# Growth from an unstable state: where do the scaling law and the jitter of a laser's build-up time come from?

**Question**

I model the field of a Q-switched CO₂ laser after the switch by

$$dx=(ax-bx^3)\,dt+\sqrt{2D}\,dW,\qquad x(0)=0,$$

with positive constants $a$, $b$, $D$. Without noise $x$ stays at zero, so I cannot drop $D$, however small it is. How do I get the moments of $x(t)$ for weak noise, and the mean and variance of the time at which $|x|$ first reaches a detector threshold $x_{\rm th}$? What changes for a complex amplitude? Do the Langevin and Fokker–Planck descriptions need the same assumptions?

**Answer**

## Conventions and result

Let $x$ have $n$ real components, with $n=1$ for a real amplitude and $n=2$ for a complex amplitude $x_1+ix_2$:

$$dx=(a-b|x|^2)\,x\,dt+\sqrt{2D}\,dW,\qquad \langle dW_i\,dW_j\rangle=\delta_{ij}\,dt. \tag{1}$$

Thus $D$ is the diffusion constant per component. Define

$$\nu=\frac n2,\qquad y=\frac{b|x|^2}{a},\qquad \epsilon=\frac{2bD}{a^2},\qquad \tau=\epsilon\,e^{2at}.$$

The intensity $y$ equals 1 in the stable states of the noise-free equation. Let $T$ be the first time at which $|x|=x_{\rm th}$, counting either sign in the real case. With $y_{\rm th}=bx_{\rm th}^2/a<1$, put

$$\Lambda=\frac{y_{\rm th}}{\epsilon\,(1-y_{\rm th})}=\frac{a\,x_{\rm th}^2}{2D\,(1-y_{\rm th})}.$$

Weak noise means $\epsilon\to0$, at fixed $\tau$ for the moments and at fixed $y_{\rm th}$ for the passage time. Both routes below give **Suzuki scaling**,

$$\langle y^k\rangle=\int_0^\infty\left(\frac{\tau u}{1+\tau u}\right)^k p(u)\,du,\qquad p(u)=\frac{u^{\nu-1}e^{-u}}{\Gamma(\nu)}, \tag{2}$$

in which time and noise strength enter through the single combination $(bD/a^2)e^{2at}=\tau/2$. They also give

$$\langle T\rangle=\frac{\ln\Lambda-\psi(\nu)}{2a},\qquad \operatorname{Var}T=\frac{\psi'(\nu)}{4a^2}, \tag{3}$$

where $\psi=\Gamma'/\Gamma$ is the digamma function. With Euler's constant $\gamma_E$, the values needed are $\psi(\tfrac12)=-\gamma_E-2\ln2$, $\psi(1)=-\gamma_E$, $\psi'(\tfrac12)=\pi^2/2$ and $\psi'(1)=\pi^2/6$. For a threshold in the linear range, $\epsilon\ll y_{\rm th}\ll1$, equation (3) becomes:

| Amplitude | $\langle T\rangle$ | $\operatorname{Var}T$ |
|---|---|---|
| real | $\frac1{2a}\left[\ln\frac{ax_{\rm th}^2}{D}+\gamma_E+\ln2\right]$ | $\frac{\pi^2}{8a^2}$ |
| complex | $\frac1{2a}\left[\ln\frac{ax_{\rm th}^2}{D}+\gamma_E-\ln2\right]$ | $\frac{\pi^2}{24a^2}$ |

## Route 1: follow the trajectories

**Linear stage.** While $y\ll1$, drop the cubic term in (1). Multiplying by $e^{-at}$ and integrating gives

$$x(t)=e^{at}\sqrt{2D}\int_0^t e^{-at'}\,dW(t').$$

Extend the integral to infinity and define

$$h=\sqrt{2D}\int_0^\infty e^{-at'}\,dW(t').$$

This is linear in the noise, so its components are independent Gaussians of zero mean and variance $2D\int_0^\infty e^{-2at'}dt'=D/a$. The added part of the integral has variance $(D/a)e^{-2at}$. For $e^{at}\gg1$ we therefore have $x=he^{at}$: the noise acts as a random initial condition.

The density of $|h|$ is proportional to $|h|^{n-1}e^{-a|h|^2/2D}$. Hence $u=a|h|^2/2D$ has the density $p(u)$ in (2), and the linear solution reads $y=\epsilon u\,e^{2at}$.

**Matching.** Choose a time $t_1$ with

$$1\ll e^{2at_1}\ll1/\epsilon,$$

for instance $e^{2at_1}=\epsilon^{-1/2}$. At $t_1$ the value of $h$ is settled and $y$ is still small. Afterwards the noise displaces $x$ by about $\sqrt{D/a}$ per growth time $1/a$, while $|x|$ grows from order $\sqrt{D/a}\,e^{at_1}$ to order $\sqrt{a/b}$. The ratio of displacement to amplitude falls from order $e^{-at_1}$ to order $\sqrt\epsilon$. Both vanish with $\epsilon$, so we drop the noise after $t_1$.

**Nonlinear stage.** The remaining equation is $\dot y=2ay(1-y)$, or

$$\frac{d}{dt}\ln\frac{y}{1-y}=2a.$$

Integrating from $t_1$, where $1-y\to1$, gives

$$\frac{y}{1-y}=\epsilon u\,e^{2at}=\tau u. \tag{4}$$

The drift is radial, so $x$ keeps the direction of $h$:

$$x(t)=\frac{h\,e^{at}}{\sqrt{1+(b/a)|h|^2e^{2at}}}. \tag{5}$$

Odd moments of $x$ vanish because $h$ and $-h$ are equally likely. Solving (4) for $y$ and averaging $y^k$ over $u$ gives (2). For $k=1$ the integrals are

$$\langle y\rangle_{\rm real}=1-\sqrt{\frac\pi\tau}\,e^{1/\tau}\operatorname{erfc}\frac1{\sqrt\tau},\qquad \langle y\rangle_{\rm complex}=1-\frac{e^{1/\tau}}{\tau}E_1\!\left(\frac1\tau\right),$$

with $E_1(v)=\int_v^\infty e^{-w}\,dw/w$.

Compared with the single trajectory $y=\nu\tau/(1+\nu\tau)$, which has the mean value $u=\nu$, the average $\langle y\rangle$ starts out the same, as $\nu\tau$, but saturates later. The plot shows both against $\tau$ on a logarithmic axis, which is linear in time, so a change of $D$ only shifts the curves along $t$. The lag comes from trajectories with small $u$, and near saturation it is larger for the real amplitude, where such trajectories are more probable.

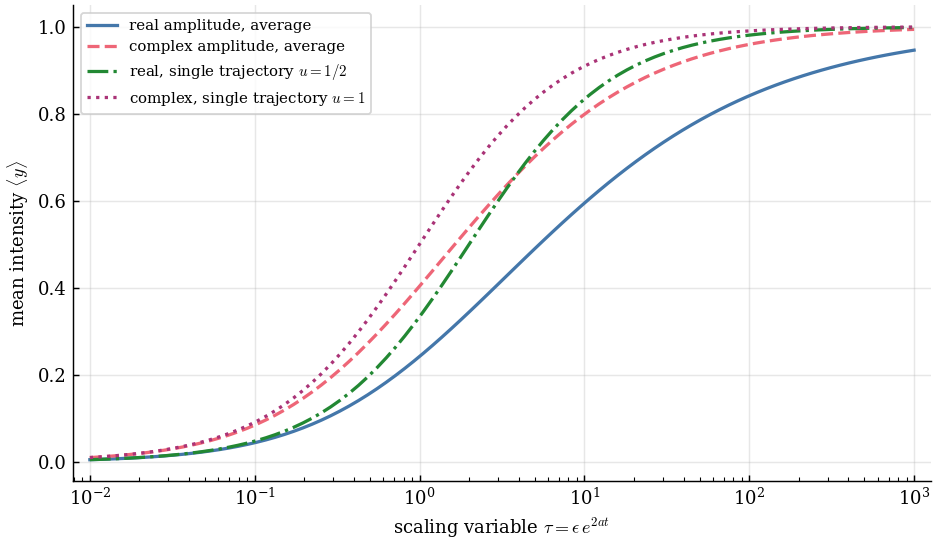

**Passage time.** By (4), each trajectory rises monotonically and reaches $y_{\rm th}$ when $u\,e^{2at}=\Lambda$, so

$$T=\frac{\ln\Lambda-\ln u}{2a}.$$

Differentiating $\Gamma(\nu)=\int_0^\infty u^{\nu-1}e^{-u}du$ once and twice with respect to $\nu$ gives $\langle\ln u\rangle=\Gamma'/\Gamma$ and $\langle\ln^2u\rangle=\Gamma''/\Gamma$. The mean of $\ln u$ is thus $\psi(\nu)$ and its variance is $\psi'(\nu)$, which gives (3).

Changing $D$ multiplies every $h$ by the same factor. The logarithm turns this factor into a common shift of all passage times, so the variance does not contain $D$.

## Route 2: solve the backward Fokker–Planck equation

**Boundary-value problem.** On functions of $r=|x|$, the backward operator of (1) is

$$L=D\left(\partial_r^2+\frac{n-1}{r}\partial_r\right)+(ar-br^3)\,\partial_r=2a\left[\epsilon y\,\partial_y^2+(\epsilon\nu+y-y^2)\,\partial_y\right].$$

For $s\ge0$ let $\phi(y)=\langle e^{-sT}\rangle$ for a start at $y$. The Markov property gives $\phi(y)=e^{-s\,dt}\langle\phi(y+dy)\rangle$, that is, $L\phi=s\phi$, with $\phi(y_{\rm th})=1$. Writing $\alpha=s/2a$, we need the solution of

$$\epsilon y f''+(\epsilon\nu+y-y^2)f'=\alpha f \tag{6}$$

that is analytic at $y=0$, normalised to $f(0)=1$. The second solution behaves as $|x|$ for $n=1$ and as $\ln|x|$ for $n=2$; it is excluded because $\phi$ is smooth in $x$ at the origin. Then $\phi=f(y)/f(y_{\rm th})$, and for a start at the origin

$$\langle e^{-sT}\rangle=\frac1{f(y_{\rm th})}.$$

**Inner region, $y\ll1$.** With $z=y/\epsilon=ar^2/2D$, equation (6) becomes

$$zf_{zz}+(\nu+z-\epsilon z^2)f_z=\alpha f.$$

Dropping $\epsilon z^2$ against $z$ leaves Kummer's equation in the variable $-z$. Its regular solution is the confluent hypergeometric function $M={}_1F_1$, whose large-$z$ expansion gives

$$f=M(-\alpha,\nu,-z)=\frac{\Gamma(\nu)}{\Gamma(\nu+\alpha)}\,z^\alpha\left[1+\frac{\alpha(\alpha+\nu-1)}{z}+O(z^{-2})\right]. \tag{7}$$

**Outer region, $y\gg\epsilon$.** Dropping the terms with $\epsilon$ in (6) leaves $y(1-y)f'=\alpha f$, so

$$f=C\left(\frac{y}{1-y}\right)^\alpha.$$

For this solution $f''/f'=(\alpha-1+2y)/[y(1-y)]$, so the dropped terms are of relative order $\epsilon/[y(1-y)^2]$. The solution lost by lowering the order carries the factor $\exp[-(y-y^2/2)/\epsilon]$ and dies out as $y$ increases.

In the overlap $\epsilon\ll y\ll1$ the outer solution is $Cy^\alpha$. Comparison with (7) fixes $C=\epsilon^{-\alpha}\Gamma(\nu)/\Gamma(\nu+\alpha)$, and therefore

$$\langle e^{-sT}\rangle=\frac{\Gamma(\nu+\alpha)}{\Gamma(\nu)}\,\Lambda^{-\alpha}. \tag{8}$$

**Cumulants.** The logarithm of (8) is

$$-\alpha\,[\ln\Lambda-\psi(\nu)]+\tfrac12\alpha^2\psi'(\nu)+O(\alpha^3).$$

It must equal $-s\langle T\rangle+\tfrac12s^2\operatorname{Var}T+O(s^3)$. Inserting $s=2a\alpha$ and comparing coefficients gives (3).

**Scaling.** By (8), the shifted time $\xi=2aT-\ln\Lambda$ has $\langle e^{-\alpha\xi}\rangle=\Gamma(\nu+\alpha)/\Gamma(\nu)$. Euler's integral for $\Gamma(\nu+\alpha)$, with integration variable $e^{-\xi}$, shows that this is the two-sided Laplace transform of the density

$$q(\xi)=\frac{\exp(-\nu\xi-e^{-\xi})}{\Gamma(\nu)}.$$

This holds for any fixed threshold $Y$ between 0 and 1. In the outer region $L$ reduces to the positive drift $2ay(1-y)\partial_y$, so in the weak-noise limit a level once passed is not recrossed. The probability that $y(t)>Y$ is then the probability that $Y$ has been reached before $t$:

$$\operatorname{Prob}[y(t)>Y]=\int_{-\infty}^{\ln[\tau(1-Y)/Y]}q(\xi)\,d\xi=\int_{Y/[\tau(1-Y)]}^\infty p(u)\,du,$$

where $u=e^{-\xi}$. The last integral is the probability that $\tau u/(1+\tau u)>Y$, which proves (2). Equation (1) and its initial condition are isotropic, so the direction of $x$ is uniformly distributed. Hence $x(t)$ has the distribution of (5) with a Gaussian $h$ of variance $D/a$ per component.

## What each route assumes

**Both** take $a$, $b$ and $D$ constant from $t=0$, additive isotropic white noise, a start at the origin and $\epsilon\ll1$. The threshold lies above the noise level and short of saturation, $\epsilon\ll y_{\rm th}(1-y_{\rm th})^2$.

**Route 1 separates two stages in time.** It omits the nonlinearity before $t_1$ and the noise after $t_1$, and it needs the threshold to be reached after $t_1$. Trajectories with $u\lesssim e^{-2at_1}$ have not settled by then. Their probability is of order $e^{-2\nu at_1}$, which vanishes in the limit, and the route assumes that their contribution to the moments of $T$ vanishes too.

In return it ties each trajectory to its own noise history through $h$. An independent, centred Gaussian initial field of variance $\sigma_0^2$ per component simply adds to $h$. This replaces $D$ by $D+a\sigma_0^2$ in $\epsilon$ and $\Lambda$, and leaves $\operatorname{Var}T$ unchanged provided the new $\epsilon$ meets the same conditions.

**Route 2 separates two regions in amplitude.** It needs the Markov property and the overlap $\epsilon\ll y\ll1$, and it assumes that the asymptotic form (8) may be differentiated at $\alpha=0$. The absence of recrossings enters in the last step, from passage times to moments; equation (6) itself describes first passage with recrossings included.

For $b=0$ nothing is dropped from the inner equation, so $\langle e^{-sT}\rangle=1/M(-\alpha,\nu,-z_{\rm th})$ at any $z_{\rm th}=ax_{\rm th}^2/2D$. The bracket in (7) then supplies the first corrections for a low threshold:

$$2a\langle T\rangle=\ln z_{\rm th}-\psi(\nu)+\frac{\nu-1}{z_{\rm th}}+O(z_{\rm th}^{-2}),\qquad 4a^2\operatorname{Var}T=\psi'(\nu)-\frac{2}{z_{\rm th}}+O(z_{\rm th}^{-2}).$$

## Numbers for a model laser

Take a single mode with complex amplitude, and normalise $N=|x|^2$ to the photon number. Itô's rule applied to (1) gives

$$\frac{d\langle N\rangle}{dt}=2a\langle N\rangle-2b\langle N^2\rangle+4D.$$

We identify $2a=G-\kappa$ as gain rate minus loss rate after the switch, $4D=R$ as the rate of spontaneous emission into the mode, and $a/b=N_s$ as the saturated photon number. Then $\epsilon=R/[(G-\kappa)N_s]$.

Assume the model parameters $G$ = 2 × 10⁷ s⁻¹, $\kappa$ = 10⁷ s⁻¹, $R$ = 2 × 10⁷ s⁻¹ and $N_s$ = 10¹², and set the detector at $y_{\rm th}$ = 0.01. This gives $\epsilon$ = 2.0 × 10⁻¹², far below $y_{\rm th}(1-y_{\rm th})^2$, and $\Lambda$ = 5.05 × 10⁹.

By (3), the model's mean build-up time is 2292 ns and its standard deviation, the jitter, is $\pi/(\sqrt{24}\,a)$ = 128 ns. A real amplitude with the same $a$ would have a jitter $\sqrt3$ times larger, 222 ns. Multiplying $R$ by 100 shortens the mean by 461 ns and leaves the jitter unchanged.